# DNQ loss during a ramped softbake

**Result.** A diazonaphthoquinone (DNQ) in a novolac film decomposes thermally by a first-order reaction with rate constant $k(T)=k_0\,e^{-E_a/RT}$. The film is heated at the constant rate $b$ from $T_0$ to $T_m$ and then held at $T_m$ for the time $t_h$. The fraction $m$ of the DNQ that remains at the end of the hold obeys

$$-\ln m \;\simeq\; k(T_m)\left[t_h+\frac{R\,T_m^2}{b\,E_a}\right]$$

to leading order in $RT_m/E_a$, at a fixed ratio $T_0/T_m<1$. The ramp thus counts as an extra hold of length $RT_m^2/(bE_a)$ at the peak temperature.

**Conventions and premises.**

- $T$ is the absolute temperature, $R$ the molar gas constant, $E_a>0$ the molar activation energy and $b>0$ the ramp rate in kelvin per unit time.
- $m$ is the amount of DNQ per unit wafer area divided by its value at the start of the ramp, so $m=1$ at $t=0$. Defined by amount and not by concentration, $m$ is unaffected by the shrinkage of the film as solvent leaves.
- The film has one temperature throughout its thickness, and this temperature follows the programmed ramp without lag. The constants $k_0$ and $E_a$ do not change during the bake.
- The time interval ends with the hold; cooling is not part of it.

**Symbols used throughout.**

| Symbol | Definition | Meaning |
|---|---|---|
| $D$ | $-\ln m$ | thermal dose of the bake |
| $x$ | $E_a/(RT_m)$ | reduced activation energy |
| $\Theta$ | $RT_m^2/E_a=T_m/x$ | temperature scale of the rate constant |
| $D_1$ | $k(T_m)\,(t_h+\Theta/b)$ | leading-order dose |

The scale $\Theta$ has a direct meaning: from $\ln k=\ln k_0-E_a/(RT)$ follows $d\ln k/dT=E_a/(RT^2)$, which equals $1/\Theta$ at $T=T_m$.

## Problem 1. Dose of an arbitrary temperature history

Show that for any continuous history $T(t)$ the remaining fraction after the time $t$ is

$$m(t)=e^{-D(t)},\qquad D(t)=\int_0^t k(T(t'))\,dt',$$

and that the same loss results from an isothermal bake at $T_m$ of length

$$t_{eq}=\int_0^t\frac{k(T(t'))}{k(T_m)}\,dt'.$$

### Solution

The first-order law reads $dm/dt=-k(T(t))\,m$ with $m(0)=1$. By the definition of $D$, $dD/dt=k(T(t))$. Therefore

$$\frac{d}{dt}\left(m\,e^{D}\right)=e^{D}\left(\frac{dm}{dt}+k\,m\right)=0.$$

The product $m\,e^{D}$ keeps its starting value, which is 1 because $m(0)=1$ and $D(0)=0$. Hence $m=e^{-D}$.

An isothermal bake at $T_m$ of length $t_{eq}$ has the dose $k(T_m)\,t_{eq}$. Setting this equal to $D(t)$ and dividing by $k(T_m)$ gives the stated $t_{eq}$.

Doses of successive bake segments add, since the integral over time splits into a sum. The ramp and the hold can therefore be treated separately.

## Problem 2. Equivalent time of a linear ramp

Show that a linear ramp from $T_0$ to $T_m$ at the rate $b$ has the equivalent time

$$t_{ramp}=\frac{\Theta}{b}\,F,\qquad F=\int_0^{v_0}\frac{e^{-v}}{(1+v/x)^2}\,dv,\qquad v_0=x\left(\frac{T_m}{T_0}-1\right).$$

### Solution

On the ramp $T=T_0+bt$, so $dt=dT/b$ and Problem 1 gives

$$t_{ramp}=\frac1b\int_{T_0}^{T_m}\frac{k(T)}{k(T_m)}\,dT.$$

Take as new variable the exponent by which the rate constant lies below its peak value:

$$v=\frac{E_a}{R}\left(\frac1T-\frac1{T_m}\right),\qquad \frac{k(T)}{k(T_m)}=e^{-v}.$$

Solving for the temperature, with $E_a/R=xT_m$, gives

$$T=\frac{T_m}{1+v/x},\qquad dT=-\frac{T_m}{x}\,\frac{dv}{(1+v/x)^2}=-\Theta\,\frac{dv}{(1+v/x)^2}.$$

The upper end $T=T_m$ corresponds to $v=0$, and the lower end $T=T_0$ to $v=v_0$. The minus sign reverses the limits, and the stated form follows.

The factor $F$ depends on $x$ and on $T_0/T_m$, but not on $b$. At fixed end temperatures the equivalent time is therefore strictly proportional to $1/b$.

## Problem 3. Bounds on the ramp factor

Show that

$$1-\frac2x-\varepsilon\;<\;F\;<\;1-\frac2x+\frac6{x^2},\qquad \varepsilon=\left(\frac{T_0}{T_m}\right)^2e^{-v_0},$$

that also $F<1$, and that $F\to1$ when $x\to\infty$ at fixed $T_0/T_m<1$.

### Solution

**An inequality for the integrand.** For $s>0$,

$$1-2s\;<\;\frac1{(1+s)^2}\;<\;1-2s+3s^2.$$

To prove it, multiply each outer expression by $(1+s)^2$:

$$(1+s)^2(1-2s)=1-3s^2-2s^3<1,$$

$$(1+s)^2(1-2s+3s^2)=1+4s^3+3s^4>1.$$

**Upper bounds.** The integrand of $F$ is positive, so extending the integral to infinity increases it. Set $s=v/x$ and use $\int_0^\infty v^n e^{-v}dv=n!$:

$$F<\int_0^\infty e^{-v}\left(1-\frac{2v}{x}+\frac{3v^2}{x^2}\right)dv=1-\frac2x+\frac6{x^2}.$$

The simpler bound follows from $(1+v/x)^{-2}\le1$, which gives $F\le1-e^{-v_0}<1$.

**Lower bound.** Write $F$ as the integral from 0 to infinity minus the tail from $v_0$ to infinity. The first part exceeds

$$\int_0^\infty e^{-v}\left(1-\frac{2v}{x}\right)dv=1-\frac2x.$$

In the tail, $(1+v/x)^{-2}$ is at most its value at $v_0$. Since $1+v_0/x=T_m/T_0$, that value is $(T_0/T_m)^2$. The tail is thus at most $(T_0/T_m)^2e^{-v_0}=\varepsilon$. Subtracting it proves the lower bound.

**Limit.** At fixed $T_0/T_m<1$ the exponent $v_0$ grows in proportion to $x$, so $\varepsilon\to0$ as $x\to\infty$. The terms $2/x$ and $6/x^2$ vanish too, and $F$ is squeezed to 1.

The two corrections have separate origins. The term $-2/x$ comes from the curvature of $1/T$ along the ramp. The term $\varepsilon$ bounds what is missing because the ramp starts at $T_0$ and not at absolute zero. It can be written as $\varepsilon=T_0^2k(T_0)/[T_m^2k(T_m)]$.

## Problem 4. Ramp followed by hold

Show that the dose of the whole bake is

$$D=k(T_m)\left[t_h+\frac{\Theta}{b}\,F\right],$$

that $D_1$ is its leading-order form, and that $D<D_1$. Deduce a hold time that leaves at least a prescribed fraction $m_*$ of the DNQ.

### Solution

During the hold the rate constant is $k(T_m)$, so the equivalent time of the hold is $t_h$. Adding the ramp time of Problem 2 and multiplying by $k(T_m)$ gives $D$.

Compare this with $D_1=k(T_m)(t_h+\Theta/b)$:

$$\frac{D}{D_1}=\frac{t_h+F\,\Theta/b}{t_h+\Theta/b}.$$

For $t_h\ge0$ and $0<F<1$ this ratio is at least $F$ and less than 1. By Problem 3, $F\to1$ as $x\to\infty$, so $D/D_1\to1$ as well. This proves

$$-\ln m\simeq k(T_m)\left[t_h+\frac{RT_m^2}{bE_a}\right]$$

to leading order in $1/x=RT_m/E_a$. The difference follows from Problem 3:

$$0<D_1-D=k(T_m)\,\frac{\Theta}{b}\,(1-F)<k(T_m)\,\frac{\Theta}{b}\left(\frac2x+\varepsilon\right).$$

Since $D<D_1$, the leading-order formula overstates the loss. To leave at least $m_*$, set $D_1=-\ln m_*$ and solve for the hold:

$$t_*=\frac{-\ln m_*}{k(T_m)}-\frac{\Theta}{b}.$$

If $t_*\ge0$, a hold of this length gives $D<-\ln m_*$ and hence $m>m_*$. The ramp is charged to the budget by subtracting its equivalent time.

## Problem 5. Sensitivity to the peak temperature

Let $T_m$ change while $T_0$, $b$ and $t_h$ stay fixed. Show that the full dose $D$, not merely its leading-order form, satisfies

$$\frac{\partial D}{\partial T_m}=\frac{D_1}{\Theta},\qquad \frac{\partial m}{\partial T_m}=-\frac{m\,D_1}{\Theta}.$$

### Solution

Write the full dose with the temperature integral:

$$D=\frac1b\int_{T_0}^{T_m}k(T)\,dT+k(T_m)\,t_h.$$

The derivative of the integral with respect to its upper limit is $k(T_m)$. The derivative of the rate constant is $k(T_m)/\Theta$. Therefore

$$\frac{\partial D}{\partial T_m}=\frac{k(T_m)}b+\frac{k(T_m)\,t_h}{\Theta}=\frac{k(T_m)}{\Theta}\left(\frac{\Theta}{b}+t_h\right)=\frac{D_1}{\Theta}.$$

The second formula follows from $m=e^{-D}$ by the chain rule. The leading-order dose thus plays two parts: it approximates $D$, and divided by $\Theta$ it gives the slope of $D$ without approximation.

## Problem 6. Thick-film bake with a slow ramp to 115 °C

A thick DNQ–novolac film is heated from 25 °C to 115 °C at 0.03 K/s and held there for 600 s. As model parameters, assume $E_a=$ 130 kJ/mol and $k_0=$ 3 × 10¹³ s$^{-1}$. Find

1. the equivalent time of the ramp and the DNQ loss;
2. the change of the loss with ramp rate;
3. the hold time that leaves at least the fraction 0.9 of the DNQ;
4. the sensitivity to the peak temperature.

**Answer.** For this model the ramp counts as 321 s at the peak temperature, and the leading-order DNQ loss is 8.48 %. A hold of 775 s meets the prescribed limit.

### Solution

**Rate constant and scale.** Adding 273.15 to the Celsius values gives $T_0=$ 298.15 K and $T_m=$ 388.15 K. Then

- $x=E_a/(RT_m)=$ 40.28;
- $\Theta=T_m/x=$ 9.64 K;
- $k(T_m)=k_0e^{-x}=$ 9.61 × 10⁻⁵ s$^{-1}$.

**1. Ramp and loss.** The ramp lasts $(T_m-T_0)/b=$ 3000 s. Its leading-order equivalent time is $\Theta/b=$ 321 s. With the hold, the dose is

$$D_1=k(T_m)\left(t_h+\frac{\Theta}{b}\right),$$

which comes to 0.0886. The remaining fraction is $e^{-D_1}=$ 0.915, a loss of 8.48 %.

The integral of Problem 2 gives $F=$ 0.9537 for this ramp. The bounds of Problem 3 place it between 0.9503 and 0.9540. The start-temperature term is $\varepsilon=$ 3.1 × 10⁻⁶, smaller than $2/x=$ 0.050. With this $F$ the dose becomes $D=$ 0.0871 and the loss 8.35 %. As Problem 4 requires, this lies below the leading-order loss.

**2. Ramp rate.** With the hold and both end temperatures unchanged, the ramp time scales as $1/b$:

| $b$ (K/s) | $\Theta/b$ (s) | Loss from $D_1$ (%) | Loss from $D$ (%) |
|---|---|---|---|
| 0.01 | 964 | 14.0 | 13.6 |
| 0.03 | 321 | 8.48 | 8.35 |
| 0.1 | 96.4 | 6.48 | 6.44 |

In leading order the ramp and the hold contribute equally when $b=\Theta/t_h$, here 0.0161 K/s. The slowest ramp in the table lies below this rate, so its ramp consumes more DNQ than its hold. The other two lie above it.

The leading-order loss is compared with the loss from the full dose in the plot, as a function of the ramp rate, for heating from 25 °C to 115 °C, a hold of 600 s and the assumed $E_a$ and $k_0$. The leading-order curve lies slightly higher, most visibly for slow ramps. Towards fast ramps both curves approach the loss of the hold alone, and the vertical line marks the rate at which ramp and hold contribute equally in leading order.

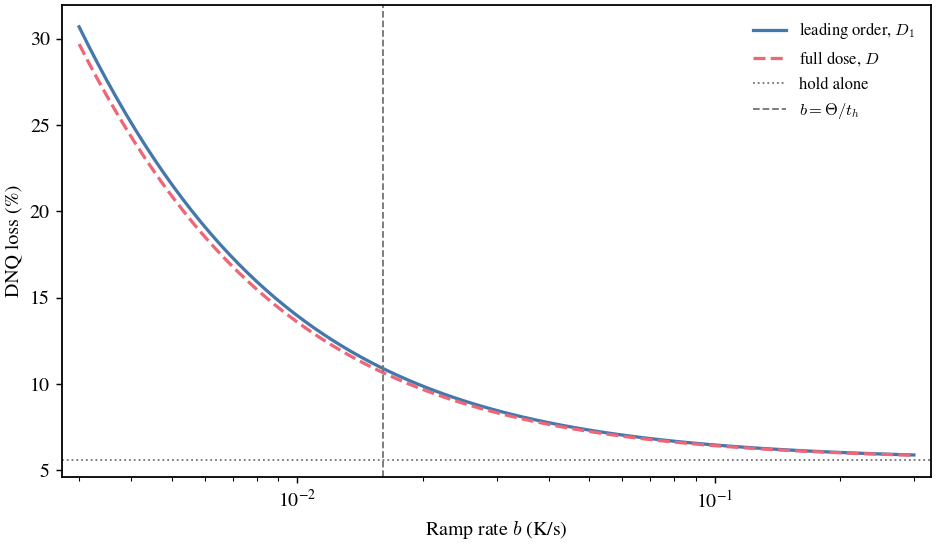

**3. Hold time for a prescribed limit.** With $m_*=$ 0.9, an isothermal bake at $T_m$ could last $-\ln m_*/k(T_m)=$ 1100 s. Subtracting the ramp's 321 s leaves

$$t_*=\frac{-\ln m_*}{k(T_m)}-\frac{\Theta}{b},$$

which is 775 s. The full dose with this hold leaves the fraction 0.9013, above the limit.

**4. Peak temperature.** For the original hold of 600 s, Problem 5 gives $\partial D/\partial T_m=D_1/\Theta=$ 0.00919 K$^{-1}$. Multiplied by $m=e^{-D}$, this means that the loss rises by 0.842 percentage points per kelvin of peak temperature, to first order in the temperature change.

The film thickness does not enter any of these results, because the premises give the film one temperature and a rate constant that depends on temperature alone. The numbers belong to the model with the assumed $E_a$ and $k_0$.